\subsection*{Model and data}

I want to infer the width of the trap distribution in a model amorphous semiconductor film from the decay of its trapped charge after a waiting time. A pulse at time zero puts $n_0$ electrons per unit area into traps whose depths $E\ge 0$ have the density
\begin{equation}
\rho(E)=\frac{1}{k_BT_g}\,e^{-E/k_BT_g}.
\end{equation}
I take the electrons as independent and the traps as far from full. At temperature $T$ an electron leaves its trap at the rate $1/\tau$, with $\tau=\tau_0e^{E/k_BT}$. Until the waiting time $t_w$, each release is followed at once by capture at a new depth drawn afresh from $\rho$; this is Bouchaud's trap model. At $t_w$ an extraction voltage is switched on, which I assume leaves the release rates unchanged and removes every released electron. The density still trapped a time $t$ later is then
\begin{equation}
n=n_0\,\Pi(t_w+t,t_w),
\end{equation}
where $\Pi$ is the probability of no jump between $t_w$ and $t_w+t$.

The following readings are made for this exercise and rounded as data are. They belong to $T=300$~K and $t_w=10$~s. Each comes from a separate run with the same $n_0$ and carries independent Gaussian noise of standard deviation $\sigma=2\ \mu\mathrm{m}^{-2}$.
\begin{center}
\begin{tabular}{lccccc}
$i$ & 1 & 2 & 3 & 4 & 5\\
\hline
$t_i$ (s) & 0.1 & 1 & 10 & 100 & 1000\\
$n_i$ ($\mu\mathrm{m}^{-2}$) & 424 & 337 & 186 & 57 & 16
\end{tabular}
\end{center}
Three further standard errors, independent of each other and of the noise, are common to all five runs: $\delta c=2\ \mu\mathrm{m}^{-2}$ in the baseline, $\delta t_w=0.2$~s and $\delta T=1$~K. The unknowns are $T_g$, $n_0$ and $\tau_0$.

\subsection*{The forward problem}

Changing variable from $E$ to $\tau$ gives
\begin{equation}
p(\tau)=\mu\,\tau_0^{\mu}\,\tau^{-1-\mu},\qquad \tau\ge\tau_0,\qquad \mu=\frac{T}{T_g}.
\end{equation}
My premises from here on are $0<\mu<1$ and $t,t_w\gg\tau_0$. With $z=t/\tau$, the probability that a freshly captured electron stays longer than $t$ is
\begin{equation}
S(t)=\int_{\tau_0}^\infty p(\tau)e^{-t/\tau}d\tau
=\mu\Big(\frac{\tau_0}{t}\Big)^{\mu}\int_0^{t/\tau_0}z^{\mu-1}e^{-z}dz
\simeq\Gamma(1+\mu)\Big(\frac{\tau_0}{t}\Big)^{\mu}.
\label{eq:S}
\end{equation}
Let $r(t')$ be the mean capture rate per electron, including the initial capture. Sorting the histories by the time $t'$ of the last capture before $t_w$, I get
\begin{equation}
\Pi(t_w+t,t_w)=\int_0^{t_w}r(t')\,S(t_w+t-t')\,dt'.
\label{eq:renewal}
\end{equation}
At $t=0$ this equals 1 for every $t_w$, so the Laplace transforms obey $\hat r(s)\hat S(s)=1/s$. The tail \eqref{eq:S} gives $\hat S\simeq\Gamma(1+\mu)\Gamma(1-\mu)\tau_0^\mu s^{\mu-1}$ for $s\tau_0\ll1$. The mean number of captures is nondecreasing, so Karamata's Tauberian theorem applies to it. With $\Gamma(\mu)\Gamma(1-\mu)=\pi/\sin\pi\mu$, that number grows as the integral of
\begin{equation}
r(t')\simeq\frac{\sin\pi\mu}{\pi}\,\frac{t'^{\,\mu-1}}{\Gamma(1+\mu)\,\tau_0^{\mu}}.
\end{equation}
For $t\gg\tau_0$ the factor $S$ in \eqref{eq:renewal} is smooth on the scale of $t$, so I may insert both asymptotic forms. The substitution $u=t'/(t_w+t)$ then yields the arcsine law
\begin{equation}
\Pi=\frac{\sin\pi\mu}{\pi}\int_0^{x}u^{\mu-1}(1-u)^{-\mu}du
=\frac{\sin\pi\mu}{\pi\mu}\,x^\mu\,{}_2F_1(\mu,\mu;1+\mu;x),
\qquad x=\frac{t_w}{t_w+t},
\label{eq:arcsine}
\end{equation}
with ${}_2F_1$ the Gauss hypergeometric function. For $\mu=1/2$ it reduces to $(2/\pi)\arcsin\sqrt{x}$.

\subsection*{What the readings determine}

The time $\tau_0$ has cancelled from \eqref{eq:arcsine}, so within my premises the readings cannot determine it. The times enter through $\theta=t/t_w$, and I write $\Pi(\theta)$. Putting $u=1/(1+e^y)$ gives
\begin{equation}
\Pi(\theta)=\frac{\sin\pi\mu}{\pi}\int_{\ln\theta}^\infty\frac{e^{-\mu y}}{1+e^{-y}}\,dy,
\qquad
\frac{\partial\ln\Pi}{\partial\mu}=\pi\cot\pi\mu-\langle y\rangle_\theta,
\label{eq:y}
\end{equation}
where $\langle y\rangle_\theta$ is the mean of $y$ over $y>\ln\theta$, weighted with the integrand. Raising $\theta$ removes the smallest values of $y$, so this mean increases strictly. The ratio of a later to an earlier noise-free reading therefore decreases strictly with $\mu$. Two such readings fix $\mu$ uniquely, and either of them then fixes $n_0$.

For $\theta\gg1$, equation \eqref{eq:y} gives $\Pi\simeq\theta^{-\mu}\sin(\pi\mu)/(\pi\mu)$. The last two readings thus supply a first estimate, with its noise propagated to first order:
\begin{equation}
\mu\approx\frac{\ln(n_4/n_5)}{\ln(t_5/t_4)}\pm\frac{\sigma\sqrt{n_4^{-2}+n_5^{-2}}}{\ln(t_5/t_4)}
=0.552\pm0.056.
\label{eq:tail}
\end{equation}

To use all five readings I define $a_i=\Pi(\theta_i)$ and $b_i=\partial\Pi(\theta_i)/\partial\mu$, and minimise
\begin{equation}
\chi^2=\frac{1}{\sigma^2}\sum_i(n_i-n_0a_i)^2 .
\end{equation}
At fixed $\mu$ the best amplitude is $n_0=\sum_i n_ia_i/\sum_i a_i^2$. Minimising the remaining function of $\mu$ numerically, I find
\begin{equation}
\mu=0.6015,\qquad n_0=481.0\ \mu\mathrm{m}^{-2},
\end{equation}
with $\chi^2=3.2$ for three degrees of freedom.

\subsection*{How the noise carries through}

Let the readings change by small amounts $\delta n_i$. I linearise the model about the fit, so that its values change by $a_i\,\delta n_0+n_0b_i\,\delta\mu$. With $A=\sum a_i^2$, $B=\sum a_ib_i$ and $C=\sum b_i^2$, the normal equations are
\begin{equation}
A\,\delta n_0+B\,n_0\delta\mu=\sum_i a_i\,\delta n_i,\qquad
B\,\delta n_0+C\,n_0\delta\mu=\sum_i b_i\,\delta n_i .
\end{equation}
By \eqref{eq:y} the ratios $b_i/a_i$ all differ, so the Cauchy--Schwarz inequality makes $D=AC-B^2$ positive. The solution is
\begin{equation}
\delta\mu=\sum_i g_i\,\delta n_i,\qquad g_i=\frac{Ab_i-Ba_i}{n_0D},\qquad
\delta n_0=\sum_i\frac{Ca_i-Bb_i}{D}\,\delta n_i .
\label{eq:gain}
\end{equation}
At the fit, $A=1.43$, $B=-1.96$, $C=3.55$ and $D=1.24$, from these entries:
\begin{center}
\begin{tabular}{ccccc}
$i$ & $a_i$ & $b_i$ & $n_i-n_0a_i$ ($\mu\mathrm{m}^{-2}$) & $\sigma g_i$\\
\hline
1 & $0.8793$ & $-0.734$ & $1.0$ & $0.0023$\\
2 & $0.7052$ & $-1.128$ & $-2.2$ & $-0.0008$\\
3 & $0.3824$ & $-1.144$ & $2.1$ & $-0.0030$\\
4 & $0.1213$ & $-0.612$ & $-1.4$ & $-0.0021$\\
5 & $0.0314$ & $-0.229$ & $0.9$ & $-0.0009$
\end{tabular}
\end{center}
The last column is the shift of $\mu$ when one reading rises by $\sigma$; its magnitude is largest for the reading at $t=t_w$. Independent errors add in quadrature, so \eqref{eq:gain} gives
\begin{equation}
\sigma_\mu=\frac{\sigma}{n_0}\sqrt{\frac{A}{D}}=0.0045,\qquad
\sigma_{n_0}=\sigma\sqrt{\frac{C}{D}}=3.4\ \mu\mathrm{m}^{-2},
\end{equation}
and the correlation coefficient $-B/\sqrt{AC}=0.87$. The correlation is positive because a larger $\mu$ lowers every $a_i$, which a larger $n_0$ partly compensates. The noise error of the two-point estimate \eqref{eq:tail} is 13 times $\sigma_\mu$.

\subsection*{Errors common to all runs}

Equation \eqref{eq:gain} also carries the common errors. A wrong calibration factor makes $\delta n_i$ proportional to $a_i$; since $\sum g_ia_i=0$, it rescales $n_0$ and leaves $\mu$ unchanged. A baseline $\delta c$ added to every reading shifts $\mu$ by
\begin{equation}
\delta\mu_c=\delta c\sum_i g_i=-0.0046.
\end{equation}
If the true waiting time exceeds the nominal one by $\delta t_w$, the lower limit in \eqref{eq:y} drops by $\delta t_w/t_w$ to first order. Every reading rises, and the inferred $\mu$ shifts by
\begin{equation}
\delta\mu_w=n_0\,\frac{\delta t_w}{t_w}\,\frac{\sin\pi\mu}{\pi}\sum_i g_i\,\frac{\theta_i^{1-\mu}}{1+\theta_i}=-0.0029.
\end{equation}
Repeating the full minimisation with the shifted baseline or waiting time gives $-0.0046$ and $-0.0028$ for these two biases.

From $T_g=T/\mu$ I obtain
\begin{equation}
\Big(\frac{\sigma_{T_g}}{T_g}\Big)^2=\Big(\frac{\delta T}{T}\Big)^2+\frac{\sigma_\mu^2+\delta\mu_c^2+\delta\mu_w^2}{\mu^2},
\end{equation}
and hence, for the model film,
\begin{equation}
T_g=(499\pm6)\ \mathrm{K},\qquad
k_BT_g=(43.0\pm0.5)\ \mathrm{meV}.
\end{equation}
Averaging repeated runs reduces $\sigma_\mu$ but leaves the common errors, so with this two-parameter fit it lowers $\sigma_{T_g}$ from 6.0~K towards 4.8~K.

\subsection*{A test of the ageing}

I have kept one more made-up reading out of the fit: $273\ \mu\mathrm{m}^{-2}$ at $t_w=100$~s and $t=30$~s, with the same $n_0$, $T$ and $\sigma$. Let $a_*$ and $b_*$ be $\Pi$ and $\partial\Pi/\partial\mu$ at its value of $\theta$. The prediction is $n_0a_*$, and by \eqref{eq:gain} the noise of the five fitted readings gives it the variance
\begin{equation}
\sigma_*^2=\sigma^2\,\frac{Ca_*^2-2Ba_*b_*+Ab_*^2}{D}.
\end{equation}
I find $n_0a_*=(271.7\pm1.4)\ \mu\mathrm{m}^{-2}$. The reading differs from this by less than the combined noise error $\sqrt{\sigma^2+\sigma_*^2}=2.4\ \mu\mathrm{m}^{-2}$. A decay independent of the waiting time would instead follow the curve fitted at $t_w=10$~s, which gives $112\ \mu\mathrm{m}^{-2}$ at $t=30$~s. The extra reading rejects that alternative and agrees with the dependence on $t/t_w$ in \eqref{eq:arcsine}.

The decay keeps its shape on a logarithmic time axis and moves one decade later when $t_w$ rises from 10~s to 100~s. I plot $n_0\Pi$ from \eqref{eq:arcsine} against $t$ for both waiting times, with $\mu=0.6015$ and $n_0=481.0\ \mu\mathrm{m}^{-2}$ held at their fitted values. The five fitted readings follow the earlier curve, while the extra reading at $t=30$~s lies on the later one, for which nothing was adjusted.

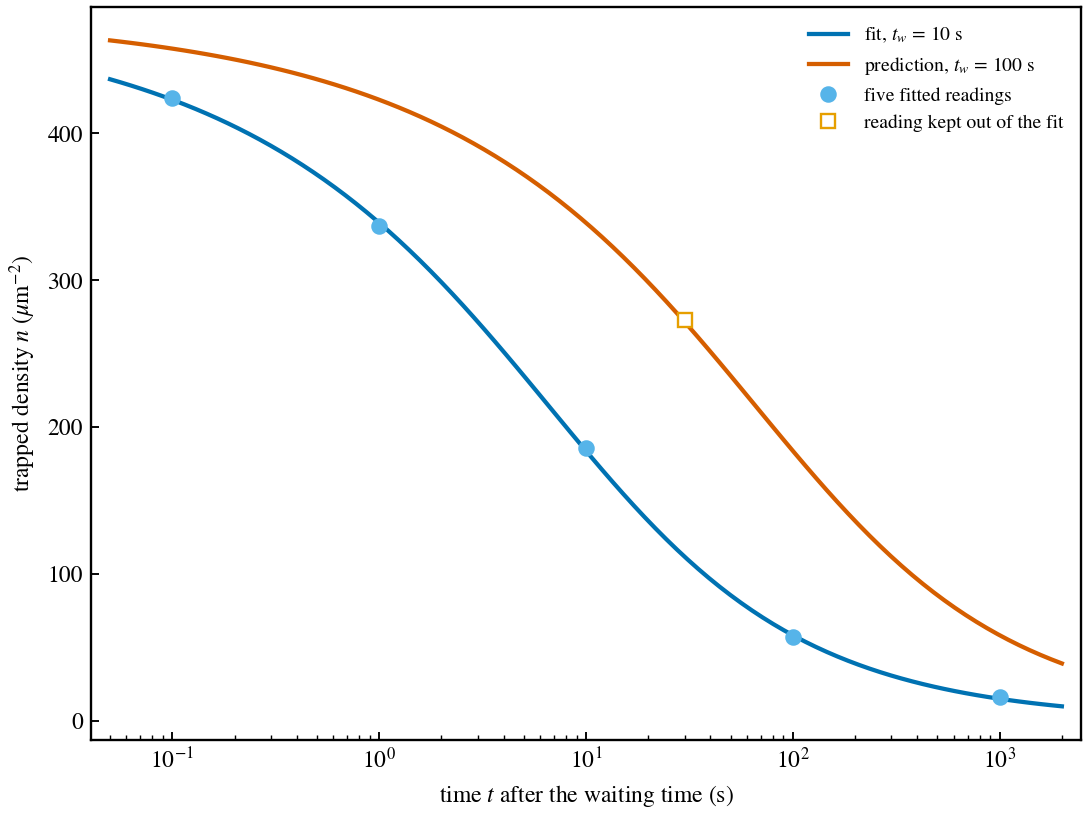

